# Appendix: Domain-wall theory of the low- and high-density phases

## Model and conventions

The totally asymmetric simple exclusion process is defined on sites $x=1,\dots,L$, each empty or holding one particle. A particle hops to an empty right neighbour at rate 1, which fixes the unit of time. Particles enter site 1, when it is empty, at rate $\alpha$, and leave site $L$ at rate $\beta$. Throughout, $0<\alpha,\beta<1/2$ and $M=L+1$.

The domain-wall model replaces this process by the motion of one coordinate, on three premises.

1. A sharp wall at position $n\in\{0,\dots,L\}$ separates a left domain $x\le n$ of density $\rho_-$ from a right domain $x>n$ of density $\rho_+$. Given $n$, the sites are occupied independently. Each domain carries the same nonzero mean current as the boundary that it touches.
2. Density fluctuations in the two domains are independent, travel according to the linearised conservation law, and are absorbed by the wall when they reach it.
3. The position $n(t)$ is a continuous-time Markov walk with unit steps, to the right at a constant rate $D_R$ and to the left at a constant rate $D_L$. The rates reproduce the long-time mean and variance of the displacement that premises 1 and 2 give away from the ends. Steps that would leave $\{0,\dots,L\}$ are suppressed.

All results below are results of this model.

## Problem 1. Domain densities and wall velocity

Find $\rho_\pm$, the currents $j_\pm$ of the two domains, and the mean velocity $V$ of a wall far from the ends.

**Solution.** A hop needs an occupied site followed by an empty one, so independent sites of density $\rho$ carry the current $j(\rho)=\rho(1-\rho)$. Equating it to the entry and exit currents gives

$$\alpha(1-\rho_-)=\rho_-(1-\rho_-),\qquad \beta\rho_+=\rho_+(1-\rho_+).$$

The solutions with nonzero current are $\rho_-=\alpha$ and $\rho_+=1-\beta$. The currents and the density jump are therefore

$$j_-=\alpha(1-\alpha),\qquad j_+=\beta(1-\beta),\qquad \Delta=\rho_+-\rho_-=1-\alpha-\beta>0.$$

For a wall at $n$, the mean occupation of site $x$ and the mean particle number are

$$\rho_x(n)=\alpha+\Delta\,\mathbf 1_{n<x},\qquad N(n)=\sum_{x=1}^L\rho_x(n)=(1-\beta)L-n\Delta, \tag{1}$$

where $\mathbf 1_{n<x}$ is 1 for $n<x$ and 0 otherwise. The particle number changes at the mean rate $j_--j_+$, which by (1) must equal $-V\Delta$. Since $j_+-j_-=(\beta-\alpha)(1-\alpha-\beta)$,

$$V=\frac{j_+-j_-}{\Delta}=\beta-\alpha. \tag{2}$$

## Problem 2. The hopping rates

Find the variance of the wall displacement after a long time $t$, and deduce $D_R$ and $D_L$.

**Solution.** Linearising $\partial_t\rho+\partial_xj(\rho)=0$ shows that a density fluctuation travels at the speed $j'(\rho)=1-2\rho$. In the two domains this speed is $c_-=1-2\alpha$ and $c_+=2\beta-1$. Relative to the wall,

$$c_--V=\Delta,\qquad V-c_+=\Delta,$$

so fluctuations approach it from both sides at the same speed. To leading order in $t$, the wall absorbs the fluctuations of a stretch of $t\Delta$ sites on each side.

The occupation of one site has variance $\rho_\pm(1-\rho_\pm)=j_\pm$, and the sites are independent. The absorbed excess $Q$ of particles thus has zero mean and variance $(j_-+j_+)\,t\Delta$. By (1), accommodating this excess shifts the wall by $-Q/\Delta$. The displacement consequently has variance $(j_-+j_+)\,t/\Delta$.

The right and left steps of the walk in premise 3 are independent Poisson processes. Their difference has mean $(D_R-D_L)t$ and variance $(D_R+D_L)t$. Matching both moments gives

$$D_R-D_L=\frac{j_+-j_-}{\Delta},\qquad D_R+D_L=\frac{j_++j_-}{\Delta},$$

and hence

$$D_R=\frac{\beta(1-\beta)}{1-\alpha-\beta},\qquad D_L=\frac{\alpha(1-\alpha)}{1-\alpha-\beta}. \tag{3}$$

On the line $\alpha=\beta$ both rates equal

$$D=\frac{\alpha(1-\alpha)}{1-2\alpha}, \tag{4}$$

and the variance of the displacement is $2Dt$.

## Problem 3. Stationary state and density profile

Find the stationary distribution of the wall, its localisation length $\xi$, and the mean profile for $\alpha<\beta$, $\alpha>\beta$ and $\alpha=\beta$.

**Solution.** Let $P_n$ be the probability of position $n$, and $J_n$ the net probability flux from $n-1$ to $n$. The master equation is

$$\dot P_n=J_n-J_{n+1},\qquad J_n=D_RP_{n-1}-D_LP_n\quad(1\le n\le L), \tag{5}$$

with $J_0=J_M=0$ at the reflecting ends. In a stationary state all $J_n$ are equal, so they all vanish. Then $P_n/P_{n-1}=r$, where

$$r=\frac{D_R}{D_L}=\frac{\beta(1-\beta)}{\alpha(1-\alpha)}.$$

For $r\ne1$, normalisation gives

$$P_n=\frac{(1-r)\,r^n}{1-r^M},\qquad \frac1\xi=\left|\ln\frac{D_R}{D_L}\right|. \tag{6}$$

The distribution falls by a factor $e$ over a distance $\xi$ from the end towards which the wall drifts. Averaging (1) requires the probability that $n<x$, which is a geometric sum:

$$\langle\rho_x\rangle=\alpha+\Delta\,\frac{1-r^x}{1-r^M}. \tag{7}$$

*Low-density phase.* For $\alpha<\beta$, equation (2) gives $D_R>D_L$, so $r>1$ and the wall is bound to the exit. As $L\to\infty$ at fixed $M-x$,

$$\langle\rho_x\rangle\to\alpha+\Delta\,e^{-(M-x)/\xi}.$$

The bulk has density $\alpha$ and current $\alpha(1-\alpha)$.

*High-density phase.* For $\alpha>\beta$ one has $r<1$, and the wall is bound to the entrance. As $L\to\infty$ at fixed $x$,

$$\langle\rho_x\rangle\to1-\beta-\Delta\,e^{-x/\xi}.$$

The bulk has density $1-\beta$ and current $\beta(1-\beta)$.

*Coexistence.* For $\alpha=\beta$ one has $r=1$ and $P_n=1/M$, so that

$$\langle\rho_x\rangle=\alpha+(1-2\alpha)\,\frac{x}{M}. \tag{8}$$

This linear profile is the average of a sharp step over equally likely positions. Near the line, expansion to first order in $\beta-\alpha$ gives

$$\ln r\simeq\frac{(1-2\alpha)(\beta-\alpha)}{\alpha(1-\alpha)}=\frac VD.$$

The length $\xi\simeq D/|V|$ therefore diverges as the line is approached from either phase.

## Problem 4. Relaxation spectrum and gap

Find all relaxation rates of (5), and the limit of the smallest nonzero one as $L\to\infty$.

**Solution.** Differentiating the definition of $J_n$ and inserting (5) gives a closed equation for the fluxes,

$$\dot J_n=D_RJ_{n-1}+D_LJ_{n+1}-(D_R+D_L)J_n,\qquad J_0=J_M=0.$$

Try $J_n=r^{n/2}\sin(qn)\,e^{-\lambda t}$. Because $D_Rr^{-1/2}=D_Lr^{1/2}=\sqrt{D_RD_L}$, the two neighbour terms add to $2\sqrt{D_RD_L}\cos q\;J_n$. The condition $J_M=0$ quantises $q$, with the result

$$\lambda_k=D_R+D_L-2\sqrt{D_RD_L}\cos q_k,\qquad q_k=\frac{\pi k}{M},\quad k=1,\dots,L. \tag{9}$$

These $L$ rates are positive and distinct. Each belongs to an eigenvector $P_n=(J_{n+1}-J_n)/\lambda_k$ of (5). Together with the stationary state they account for all $M$ eigenvectors.

The gap of the wall walk is the smallest of these rates,

$$\lambda_1=\left(\sqrt{D_R}-\sqrt{D_L}\right)^2+4\sqrt{D_RD_L}\,\sin^2\frac{\pi}{2M}. \tag{10}$$

For $\alpha\ne\beta$ it tends to a positive limit,

$$\lambda_\infty=\lim_{L\to\infty}\lambda_1=\left(\sqrt{D_R}-\sqrt{D_L}\right)^2=\frac{V^2}{\left(\sqrt{D_R}+\sqrt{D_L}\right)^2}. \tag{11}$$

Near the coexistence line $\lambda_\infty\simeq V^2/4D$. On the line the first term of (10) vanishes, and $\lambda_1\simeq\pi^2D/M^2$ for large $M$. The relaxation time thus stays finite inside either phase and grows as $L^2$ at coexistence.

As an example in the low-density phase, take $\alpha$ = 0.2, $\beta$ = 0.25 and $L$ = 200. Then $D_R$ = 0.341, $D_L$ = 0.291 and $\xi$ = 6.30 sites. The gap is $\lambda_1$ = 0.00206, and its limit is $\lambda_\infty$ = 0.00198.

## Problem 5. Occupation noise at coexistence

For $\alpha=\beta$, find the stationary noise spectra of $\rho_x(n(t))$ and $N(n(t))$, and evaluate them at zero frequency. These two signals are the parts of the site occupation and of the particle number that the wall carries.

Use the two-sided spectrum at angular frequency $\omega$,

$$S_{xy}(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}\,C_{xy}(t)\,dt,\qquad C_{xy}(t)=\langle\delta\rho_x(t)\,\delta\rho_y(0)\rangle,$$

where $\delta\rho_x=\rho_x-\langle\rho_x\rangle$. The site spectrum is $S_x=S_{xx}$, and the spectrum of $N$ is $S_N=\sum_{x,y}S_{xy}$.

**Solution.** At $r=1$ the generator of (5) is symmetric. Problem 4 gives its rates and orthonormal modes as

$$\lambda_k=4D\sin^2\frac{q_k}{2},\qquad u_k(n)=\sqrt{\frac2M}\,\cos\left[q_k\left(n+\tfrac12\right)\right].$$

The probability of passing from $n'$ to $n$ in a time $t\ge0$ is $1/M+\sum_ku_k(n)u_k(n')e^{-\lambda_kt}$, and the starting point has weight $1/M$. The constant term drops out when the means are subtracted. The projection of the step in (1) on a mode is a telescoping sum,

$$\sum_{n=0}^{x-1}u_k(n)=\sqrt{\frac2M}\,\frac{\sin q_kx}{2\sin(q_k/2)}=\sqrt{\frac D{\lambda_k}}\;s_k(x),\qquad s_k(x)=\sqrt{\frac2M}\,\sin q_kx.$$

It follows that

$$C_{xy}(t)=\frac{D\Delta^2}{M}\sum_{k=1}^L\frac{s_k(x)s_k(y)}{\lambda_k}\,e^{-\lambda_k|t|}.$$

The transform of $e^{-\lambda|t|}$ is $2\lambda/(\lambda^2+\omega^2)$, so

$$S_{xy}(\omega)=\frac{2D\Delta^2}{M}\sum_{k=1}^L\frac{s_k(x)s_k(y)}{\lambda_k^2+\omega^2}=\frac{2D\Delta^2}{M}\left[(K^2+\omega^2)^{-1}\right]_{xy}. \tag{12}$$

Here $K$ is the $L\times L$ matrix defined by $(Kf)_x=D(2f_x-f_{x-1}-f_{x+1})$ with $f_0=f_M=0$. Its orthonormal eigenvectors are the $s_k$, and its eigenvalues are the $\lambda_k$.

At $\omega=0$ the inverse of $K$ is needed. Let $x_<$ and $x_>$ be the smaller and the larger of $x$ and $y$. Substitution in the definition of $K$ confirms that

$$(K^{-1})_{xy}=\frac{x_<(M-x_>)}{MD},\qquad \sum_y(K^{-1})_{xy}=\frac{x(M-x)}{2D}.$$

Since $K$ is symmetric, $(K^{-2})_{xx}$ is the sum over $y$ of the square of the first expression. With $m=M-x$, this sum is $xm(2xm+1)/(6MD^2)$. Likewise $\sum_{x,y}(K^{-2})_{xy}$ is the sum over $x$ of the square of the second expression, for which $\sum_xx^2(M-x)^2=M(M^4-1)/30$. Hence

$$S_x(0)=\frac{\Delta^2\,xm\,(2xm+1)}{3DM^2},\qquad S_N(0)=\frac{\Delta^2\,(M^4-1)}{60D}. \tag{13}$$

For large $L$ the zero-frequency noise grows as $L^2$ at the central site and as $L^4$ for the particle number.

## Problem 6. Closed forms and power laws

Sum (12) for $\omega>0$, and find the frequency dependence when the length $\ell=\sqrt{2D/\omega}$ is large compared with one site and small compared with the distance to the ends.

**Solution.** For real $\lambda$ one has $\omega/(\lambda^2+\omega^2)=\operatorname{Im}(\lambda-i\omega)^{-1}$. Therefore $(K^2+\omega^2)^{-1}=\omega^{-1}\operatorname{Im}G$, with $G=(K-i\omega)^{-1}$. The homogeneous difference equation for $G$ has the solutions $e^{\pm\kappa x}$, where

$$\cosh\kappa=1-\frac{i\omega}{2D},\qquad \operatorname{Re}\kappa>0.$$

Joining the solution that vanishes at $x=0$ to the one that vanishes at $x=M$, with a unit source at $x=y$, gives

$$G_{xy}=\frac{\sinh(\kappa x_<)\,\sinh[\kappa(M-x_>)]}{D\,\sinh\kappa\,\sinh\kappa M}.$$

The diagonal element yields

$$S_x(\omega)=\frac{2\Delta^2}{M\omega}\operatorname{Im}\frac{\sinh(\kappa x)\,\sinh[\kappa(M-x)]}{\sinh\kappa\,\sinh\kappa M}. \tag{14}$$

The row sum $v_x=\sum_yG_{xy}$ solves $(K-i\omega)v=1$ with $v_0=v_M=0$. The solution and its sum over sites are

$$v_x=\frac i\omega\left[1-\frac{\cosh[\kappa(x-M/2)]}{\cosh(\kappa M/2)}\right],\qquad \sum_{x=1}^Lv_x=\frac i\omega\left[M-\frac{\tanh(\kappa M/2)}{\tanh(\kappa/2)}\right].$$

Taking the imaginary part,

$$S_N(\omega)=\frac{2D\Delta^2}{\omega^2}\left[1-\operatorname{Re}\frac{\tanh(\kappa M/2)}{M\tanh(\kappa/2)}\right]. \tag{15}$$

For $\ell\gg1$, expansion of $\cosh\kappa$ gives $\kappa\simeq(1-i)/\ell$. If also $\ell\ll\min(x,M-x)$, the ratio in (14) reduces to $1/(2\kappa)$, whose imaginary part is $\ell/4$. In (15), $\tanh(\kappa M/2)$ tends to 1 and $\operatorname{Re}\coth(\kappa/2)\simeq\ell$. In this window

$$S_x\simeq\frac{\Delta^2}{M}\sqrt{\frac D2}\;\omega^{-3/2},\qquad S_N\simeq\frac{2D\Delta^2}{\omega^2}\left(1-\frac\ell M\right). \tag{16}$$

The same wall motion thus gives the exponent $-3/2$ at one site and the leading exponent $-2$ for the particle number.

## Problem 7. Low-frequency noise of a finite lattice

Take $\alpha=\beta$ = 0.2 and $L$ = 200. Find the relaxation time, the mean profile and the variances. Evaluate the spectra of $N$ and of the site $x$ = 100. How long must $N/L$ be averaged for the average to have a standard deviation $\sigma$ = 0.01?

**Solution.** *Rates and profile.* The wall separates the densities 0.2 and 0.80, so $\Delta$ = 0.60. Its drift vanishes, and (4) gives $D$ = 0.267. By (10) the gap is $\lambda_1$ = 6.51 × 10⁻⁵, and the relaxation time is $1/\lambda_1$ = 1.54 × 10⁴. This is 31.6 times the relaxation time of the low-density example in Problem 4.

The profile (8) rises linearly from 0.203 at the first site to 0.797 at the last. Its sum is $\langle N\rangle=L/2$.

*Variances.* The uniform distribution of $n$ has variance $(M^2-1)/12$, and the probability that $n<x$ is $x/M$. Equation (1) then gives

$$\operatorname{Var}N=\frac{\Delta^2(M^2-1)}{12},\qquad \operatorname{Var}\rho_x=\frac{\Delta^2\,x(M-x)}{M^2},$$

with the values 1212 and 0.0900. By the law of total variance, the independent occupations of premise 1 add $\alpha(1-\alpha)$ per site to these wall contributions. The wall accounts for 97.4 % of the full variance of the particle number and for 36.0 % of that of the chosen site.

*Spectra.* By (13), the zero-frequency values of the wall noise are $S_N(0)$ = 3.67 × 10⁷ and $S_x(0)$ = 2270. Equations (14) and (15) give the following values, in units of the inverse bulk hopping rate.

| $\omega$ | $\omega/\lambda_1$ | $\ell$ | $S_N(\omega)$ | $S_x(\omega)$ |
|---|---|---|---|---|
| 0.00001 | 0.154 | 231 | 3.59 × 10⁷ | 2220 |
| 0.0001 | 1.54 | 73.0 | 1.10 × 10⁷ | 699 |
| 0.001 | 15.4 | 23.1 | 1.70 × 10⁵ | 20.7 |
| 0.01 | 154 | 7.30 | 1850 | 0.657 |

In the first row both spectra lie within 3 % of their zero-frequency values. In the last two rows both agree with (16) within 1 %. The coefficient of $\omega^{-3/2}$ in $S_x$ is 6.54 × 10⁻⁴, and the leading coefficient of $\omega^{-2}$ in $S_N$ is 0.192.

The noise spectra $S_x$ and $S_N$ of (14) and (15) are plotted against $\omega$ for $\alpha=\beta$ = 0.2, $L$ = 200 and $x$ = 100, together with the leading power laws of (16). Both spectra are flat well below the gap $\lambda_1$ = 6.51 × 10⁻⁵ and bend over near it. Well above the gap, the noise of the particle number falls as $\omega^{-2}$ and that of the site more slowly, as $\omega^{-3/2}$.

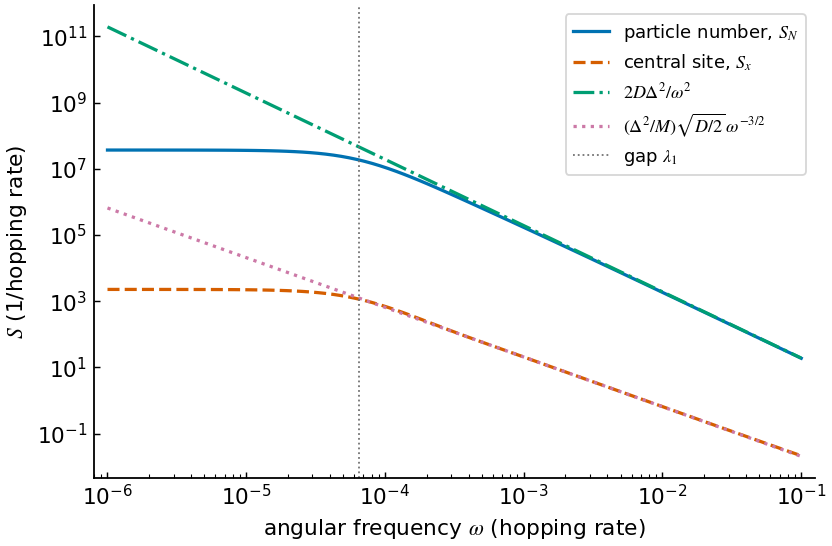

Since $\sum_x\sin q_1x=\cot(q_1/2)$, the slowest mode in (12) contributes to $S_N$ the Lorentzian

$$S_N^{(1)}(\omega)=\frac{4D\Delta^2}{M^2}\,\frac{\cot^2(q_1/2)}{\lambda_1^2+\omega^2}.$$

It supplies 99.86 % of $S_N(0)$. The other terms are non-negative and do not grow with $\omega$. At every frequency, $S_N$ therefore differs from this Lorentzian of half-width $\lambda_1$ by no more than the remaining 0.14 % of $S_N(0)$.

*Averaging time.* Let $C_N=\sum_{x,y}C_{xy}$. The average of $N$ over a time $T$ has the variance

$$\frac1T\int_{-T}^{T}\left(1-\frac{|t|}{T}\right)C_N(t)\,dt\simeq\frac{S_N(0)}{T}\qquad(\lambda_1T\gg1).$$

The average of $N/L$ reaches the standard deviation $\sigma$ at $T=S_N(0)/(L\sigma)^2$. This gives $T$ = 9.18 × 10⁶, or 598 relaxation times, which satisfies the condition $\lambda_1T\gg1$.